# Choosing a mechanical frequency

Light pushes on a vibrating part of a cavity. You want its first photon absorbed strongly at the lowered line but weakly at $\omega_c$, the cavity frequency with the part at rest. Coupling $g_0$ is fixed; you choose the mechanical frequency $\omega_m$. The model spectra start from the vibrational ground state ($m=0$), with coupling far stronger than in typical silicon nanobeams.

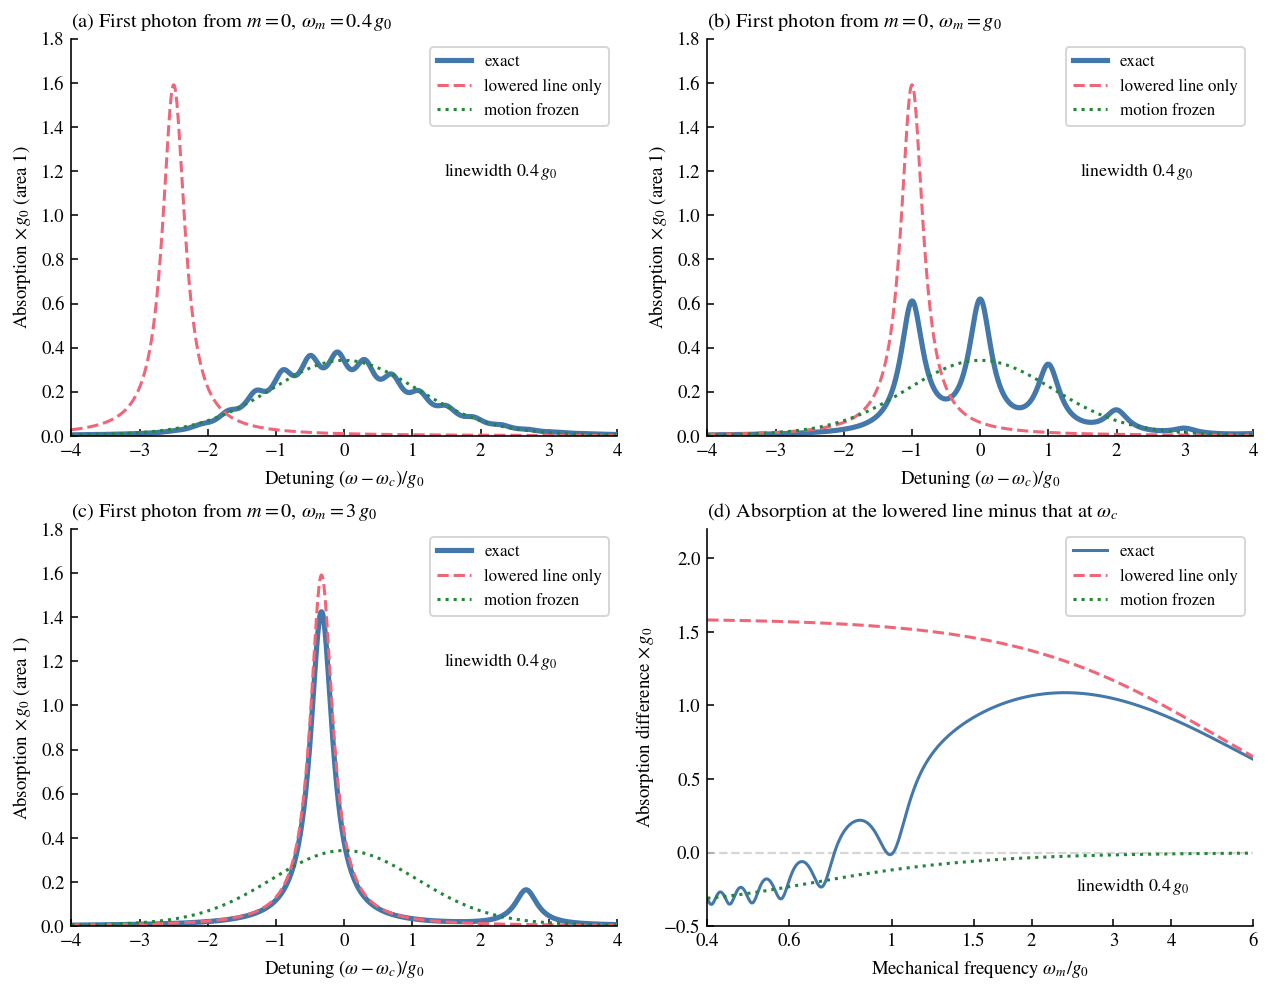

**1. Which of the spectra (a)–(c) suits the purpose?**

Panel (c): one blue peak holds most of the area, and it has fallen well down its flank by zero detuning.

**2. Why avoid $\omega_m=g_0$?**

The lowered line sits at $-g_0^2/\omega_m=-g_0$. Its first vibrational sideband lies $\omega_m$ higher, exactly at $\omega_c$. In (b) these two peaks are almost equally tall, so the blue curve in (d) dips to about zero.

**3. Which $\omega_m$ would you choose?**

The one below the blue maximum in (d). Slower motion gives more absorption to sidebands; faster motion shrinks the shift until the line overlaps $\omega_c$. At the best setting, the shift is about one linewidth.

**4. With half the linewidth, should $\omega_m$ go up or down?**

Up. A narrower line tolerates a smaller shift, so you can raise $\omega_m$ and lose less to sidebands: the lowered line's share is $e^{-(g_0/\omega_m)^2}$.